\textbf{Student.} An unpolarised impurity spin has no preferred direction, so its exchange field averages to zero. Why should it scatter electrons at all?

\textbf{Lecturer.} Because a rate contains the average of the squared amplitude. Take a crystal of $N$ sites and volume $\Omega$, with $n$ electrons per unit volume in a band $\varepsilon_{\mathbf k}=\hbar^2k^2/2m$. Put impurities of spin $S$ on $cN$ sites $\mathbf R_j$:
\begin{equation}
H=\sum_{\mathbf k\alpha}\varepsilon_{\mathbf k}\,a^\dagger_{\mathbf k\alpha}a_{\mathbf k\alpha}
+\sum_{j=1}^{cN}\left[J\,\mathbf S_j\cdot\mathbf s(\mathbf R_j)+V\,\hat n(\mathbf R_j)\right].
\label{eq:H}
\end{equation}
The electron number and electron spin on a site are
\begin{equation}
\begin{aligned}
\hat n(\mathbf R)&=\frac1N\sum_{\mathbf k\mathbf k'\alpha}e^{i(\mathbf k-\mathbf k')\cdot\mathbf R}\,a^\dagger_{\mathbf k'\alpha}a_{\mathbf k\alpha},\\
\mathbf s(\mathbf R)&=\frac1N\sum_{\mathbf k\mathbf k'\alpha\beta}e^{i(\mathbf k-\mathbf k')\cdot\mathbf R}\,a^\dagger_{\mathbf k'\beta}\frac{\boldsymbol\sigma_{\beta\alpha}}{2}a_{\mathbf k\alpha},
\end{aligned}
\end{equation}
where $\boldsymbol\sigma$ denotes the Pauli matrices. Spins are dimensionless, so $J$ and $V$ are energies, and $J>0$ is antiferromagnetic. The density of states is counted per site and per spin direction:
\begin{equation}
\rho(\varepsilon)=\frac1N\sum_{\mathbf k}\delta(\varepsilon-\varepsilon_{\mathbf k}).
\label{eq:dos}
\end{equation}

\textbf{Student.} The Hamiltonian does not say where the impurities sit or which states they occupy. What are you assuming?

\textbf{Lecturer.} Four things. First, $c\ll1$, and the positions are independent and uniformly distributed. Second, there is no magnetic field and no coupling between impurities, so the $2S+1$ states $S_z=\mu$ of each impurity are degenerate and have equal probability, independently of the other impurities. Third, the coupling is weak, $\rho|V|\ll1$ and $\rho|J|S\ll1$, and we work to second order in it: this is the Born approximation, with golden-rule rates entering a Boltzmann equation. Fourth, we keep the leading order in $k_BT/E_F$, where $E_F$ is the Fermi energy, and write $\rho=\rho(E_F)$.

\textbf{Student.} The golden rule squares a sum over all impurities. How can you drop the interference between them?

\textbf{Lecturer.} By averaging over positions. The amplitude for $\mathbf k\to\mathbf k'$ is a matrix element of $N^{-1}\sum_j e^{i(\mathbf k-\mathbf k')\cdot\mathbf R_j}M_j$, where each impurity contributes the Hermitian spin operator
\begin{equation}
M=V+\frac J2\,\mathbf S\cdot\boldsymbol\sigma
=V+\frac J2\left(S_z\sigma_z+S^+\sigma^-+S^-\sigma^+\right),
\label{eq:M}
\end{equation}
with $S^\pm=S_x\pm iS_y$ and $\sigma^\pm=(\sigma_x\pm i\sigma_y)/2$. In the square, a term from two different impurities $j$ and $l$ carries the phase $e^{i(\mathbf k-\mathbf k')\cdot(\mathbf R_j-\mathbf R_l)}$, whose average vanishes for $\mathbf k'\ne\mathbf k$. The mean potential $cV$, which belongs to $\mathbf k'=\mathbf k$, shifts all levels equally and is absorbed in the zero of energy. There remain $cN$ equal terms, each with a factor $1/N^2$. The impurity levels are degenerate, so the electron keeps its energy, and the rate for $\mathbf k\alpha\to\mathbf k'\beta$ is
\begin{equation}
\begin{aligned}
W_{\mathbf k'\beta,\mathbf k\alpha}&=\frac{2\pi}{\hbar}\,\frac cN\,w_{\beta\alpha}\,\delta(\varepsilon_{\mathbf k}-\varepsilon_{\mathbf k'}),\\
w_{\beta\alpha}&=\frac1{2S+1}\sum_{\mu\mu'}\left|\langle\beta\mu'|M|\alpha\mu\rangle\right|^2 .
\end{aligned}
\label{eq:W}
\end{equation}
We have summed over the final impurity state and averaged over the initial one.

\textbf{Student.} But $V$ and $J$ act on the same site. Their amplitudes must still interfere.

\textbf{Lecturer.} For a given $\mu$ they do. By (\ref{eq:M}), an electron with spin up has two channels:
\begin{equation}
\begin{aligned}
\langle\uparrow,\mu|M|\uparrow,\mu\rangle&=V+\frac{J\mu}{2},\\
\langle\downarrow,\mu+1|M|\uparrow,\mu\rangle&=\frac J2\sqrt{S(S+1)-\mu(\mu+1)} .
\end{aligned}
\end{equation}
The square of the first contains the cross term $VJ\mu$. Equal populations give $\langle\mu\rangle=0$, which removes it. They also make the three directions equivalent, so that $\langle S_aS_b\rangle=\delta_{ab}S(S+1)/3$ and in particular $\langle\mu^2\rangle=S(S+1)/3$. With the abbreviation $X=J^2S(S+1)/4$,
\begin{equation}
\begin{aligned}
w_{\uparrow\uparrow}&=V^2+\frac{J^2}{4}\langle\mu^2\rangle=V^2+\frac X3,\\
w_{\downarrow\uparrow}&=\frac{J^2}{4}\left[S(S+1)-\langle\mu^2\rangle\right]=\frac{2X}{3}.
\end{aligned}
\label{eq:w}
\end{equation}
Reversing all spins gives $w_{\downarrow\downarrow}=w_{\uparrow\uparrow}$ and $w_{\uparrow\downarrow}=w_{\downarrow\uparrow}$. Now sum (\ref{eq:W}) over $\beta$ and $\mathbf k'$. By (\ref{eq:dos}) the delta function sums to $N\rho$ at the Fermi level, and the total rate is
\begin{equation}
\frac1\tau=\frac{2\pi c\rho}{\hbar}\left[V^2+\frac{J^2S(S+1)}{4}\right].
\label{eq:rate}
\end{equation}

\textbf{Student.} So the $J^2$ term is the spin-flip rate.

\textbf{Lecturer.} Two thirds of it is. The components $S_x$ and $S_y$ flip the electron spin, while $S_z$ scatters without flipping it, and each supplies $X/3$. From (\ref{eq:w}), the exchange rate and the spin-flip rate are
\begin{equation}
\frac1{\tau_J}=\frac{2\pi c\rho X}{\hbar},\qquad
\frac1{\tau_{\rm sf}}=\frac{2}{3\tau_J}=\frac{\pi c\rho J^2S(S+1)}{3\hbar}.
\label{eq:sf}
\end{equation}

\textbf{Student.} You treated every final state as empty. The Pauli principle should bring in Fermi functions, and with them the temperature.

\textbf{Lecturer.} Put them in. A process and its reverse have the same squared matrix element, because $M$ is Hermitian, and their initial impurity states have the same probability. They therefore share one $W$, and the collision term for the occupations $f$ is
\begin{equation}
\begin{aligned}
\left.\frac{\partial f_{\mathbf k\alpha}}{\partial t}\right|_{\rm coll}
&=\sum_{\mathbf k'\beta}W_{\mathbf k'\beta,\mathbf k\alpha}\left[f_{\mathbf k'\beta}(1-f_{\mathbf k\alpha})-f_{\mathbf k\alpha}(1-f_{\mathbf k'\beta})\right]\\
&=\sum_{\mathbf k'\beta}W_{\mathbf k'\beta,\mathbf k\alpha}\left(f_{\mathbf k'\beta}-f_{\mathbf k\alpha}\right).
\end{aligned}
\label{eq:coll}
\end{equation}
The products of occupations cancel. The impurity populations $1/(2S+1)$ contain no temperature either. Under our four premises, $\tau$ is therefore independent of temperature.

\textbf{Student.} A current can survive a collision that deflects the electron slightly. Why should this same $\tau$ set the resistivity?

\textbf{Lecturer.} Because $W$ does not depend on the direction of $\mathbf k'$. Write $f_{\mathbf k\alpha}=f_0(\varepsilon_{\mathbf k})+g_{\mathbf k}$, where $f_0$ is the Fermi function and $g$ is odd in $\mathbf k$ and the same for both spins. In (\ref{eq:coll}) the $f_0$ terms cancel at equal energies, and $g_{\mathbf k'}$ sums to zero over the energy shell. What remains is $-g_{\mathbf k}/\tau$.

For charge $-e$ and velocity $\mathbf v=\hbar\mathbf k/m$, the steady Boltzmann equation, to first order in a uniform field $\mathbf E$, reads
\begin{equation}
-e\,\mathbf E\cdot\mathbf v\,\frac{\partial f_0}{\partial\varepsilon}=-\frac{g_{\mathbf k}}{\tau}.
\end{equation}
Its solution is odd in $\mathbf k$, as we supposed. To leading order in $k_BT/E_F$, the factor $-\partial f_0/\partial\varepsilon$ is a delta function at $E_F$. The angular average of $v_av_b$ there is $\delta_{ab}v_F^2/3$, so the current density of both spins is
\begin{equation}
\mathbf j=-\frac{2e}{\Omega}\sum_{\mathbf k}\mathbf v\,g_{\mathbf k}
=e^2\tau\,\frac{2N\rho}{\Omega}\,\frac{v_F^2}{3}\,\mathbf E .
\end{equation}
The number of states below $\varepsilon$ grows as $\varepsilon^{3/2}$, which gives
\begin{equation}
\frac{2N\rho}{\Omega}=\frac{3n}{2E_F},\qquad
E_F=\frac{mv_F^2}{2}=\frac{\hbar^2(3\pi^2n)^{2/3}}{2m}.
\label{eq:band}
\end{equation}
Hence $\mathbf j=(ne^2\tau/m)\mathbf E$, and the resistivity due to the impurities is
\begin{equation}
\rho_{\rm el}=\frac{m}{ne^2\tau}.
\label{eq:res}
\end{equation}

\textbf{Student.} That contains the sum $V^2+X$. How could weak localisation in a wire separate out the spin flips?

\textbf{Lecturer.} Weak localisation is the interference between the two directions of travel around a closed path, and the two directions meet the impurity spins in opposite order. Add these premises: both directions have the same orbital amplitude, the path meets $p$ distinct impurities, and nothing else disturbs an impurity spin between the two passages. The spin amplitudes are then $A=M_p\cdots M_1$ and $B=M_1\cdots M_p=A^\dagger$.

Let $\mathrm{tr}$ be the trace over the electron spin, and let brackets average over the impurity spins. The weight of one direction is $\langle\mathrm{tr}\,A^\dagger A\rangle=2(V^2+X)^p$. The interference term is
\begin{equation}
\langle\mathrm{tr}\,B^\dagger A\rangle=\langle\mathrm{tr}\,A^2\rangle=\mathrm{Tr}\left[P\langle A\otimes A\rangle\right],
\end{equation}
where $\mathrm{Tr}$ runs over two copies of the electron spin and $P$ exchanges them. Independent impurities give $\langle A\otimes A\rangle=K^p$, with
\begin{equation}
K=\langle M\otimes M\rangle=V^2+\frac X3\,\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2 .
\end{equation}
On the three triplet states $\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2=1$ and $P=1$. On the singlet $\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2=-3$ and $P=-1$. The interference term divided by the weight is therefore
\begin{equation}
C_p=\frac32\lambda_1^p-\frac12\lambda_0^p,\qquad
\lambda_1=\frac{V^2+X/3}{V^2+X},\qquad
\lambda_0=\frac{V^2-X}{V^2+X}.
\end{equation}

\textbf{Student.} I still see $V$ in there.

\textbf{Lecturer.} It drops out when we count time instead of collisions. Take the collisions on a path of duration $t$ to be Poisson distributed with mean $t/\tau$. The average of $\lambda^p$ is
\begin{equation}
e^{-t/\tau}\sum_{p=0}^\infty\frac{(\lambda t/\tau)^p}{p!}=e^{-(1-\lambda)t/\tau}.
\end{equation}
Equations (\ref{eq:rate}) and (\ref{eq:sf}) give $(1-\lambda_1)/\tau=1/\tau_{\rm sf}$ and $(1-\lambda_0)/\tau=3/\tau_{\rm sf}$, so
\begin{equation}
C(t)=\frac32\,e^{-t/\tau_{\rm sf}}-\frac12\,e^{-3t/\tau_{\rm sf}}.
\end{equation}
The singlet part decays with the time $\tau_0=\tau_{\rm sf}/3$, whatever the value of $V$.

The relative interference term $C(t)$ is plotted with its triplet and singlet parts against $t/\tau_{\rm sf}$, so the same curves hold for any $V$, $J$ and $S$. The two parts start at $3/2$ and $-1/2$ with opposite slopes, and their sum leaves $C(0)=1$ with zero slope. The negative singlet part dies out three times faster, so on long paths $C(t)$ follows the triplet part alone.

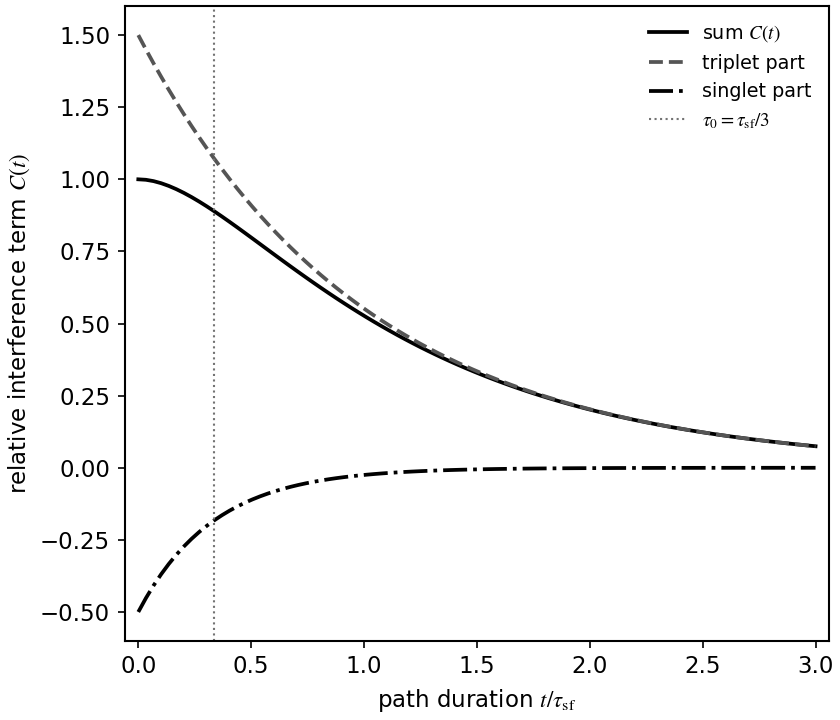

\textbf{Student.} Spin--orbit coupling turns the electron spin too. Would it not change $\tau_0$?

\textbf{Lecturer.} Represent it by a spin rotation $U$ between collisions, which becomes $U^{-1}=U^\dagger$ on the reversed path. Then $B=A^\dagger$ still holds, and factors $U\otimes U$ appear between the factors $K$. Each multiplies the singlet by $\det U=1$, so $\tau_0$ is unchanged.

\textbf{Student.} Then what would a singlet decay time tell me about a thin Ag wire containing Mn?

\textbf{Lecturer.} Take a model of that wire, wide enough on the scale of the Fermi wavelength for (\ref{eq:band}) to apply. Its parameters are all assumed: the free-electron mass, one electron per site, $n=60\ \mathrm{nm^{-3}}$, $S=5/2$ and $V=0.5$ eV. The results are those of this model. Equation (\ref{eq:band}) gives $E_F=5.59$ eV and $\rho=3/(4E_F)=0.134\ \mathrm{eV^{-1}}$.

Suppose that, at a concentration of $2$ impurities per million sites, a hypothetical weak-localisation reading assigns them a singlet decay time $\tau_0=0.5$ ns. The spin-flip rate is $1/\tau_{\rm sf}=1/(3\tau_0)=0.667\ \mathrm{ns^{-1}}$, and the whole exchange rate is $1/\tau_J=1\ \mathrm{ns^{-1}}$. Solving (\ref{eq:sf}) for the coupling gives
\begin{equation}
|J|=\sqrt{\frac{\hbar}{\pi c\rho\,S(S+1)\,\tau_0}}=0.422\ \mathrm{eV}.
\end{equation}
The sign of $J$ stays undetermined, because the rate is even in $J$. The expansion parameters of the third premise are $\rho|J|S=0.14$ and $\rho|V|=0.067$. Finally, (\ref{eq:rate}) gives $1/\tau=1.64\ \mathrm{ns^{-1}}$, of which spin flips make up $41$ per cent, and (\ref{eq:res}) gives a temperature-independent impurity resistivity $\rho_{\rm el}=9.70 \times 10^{-13}\ \Omega\,\mathrm m$.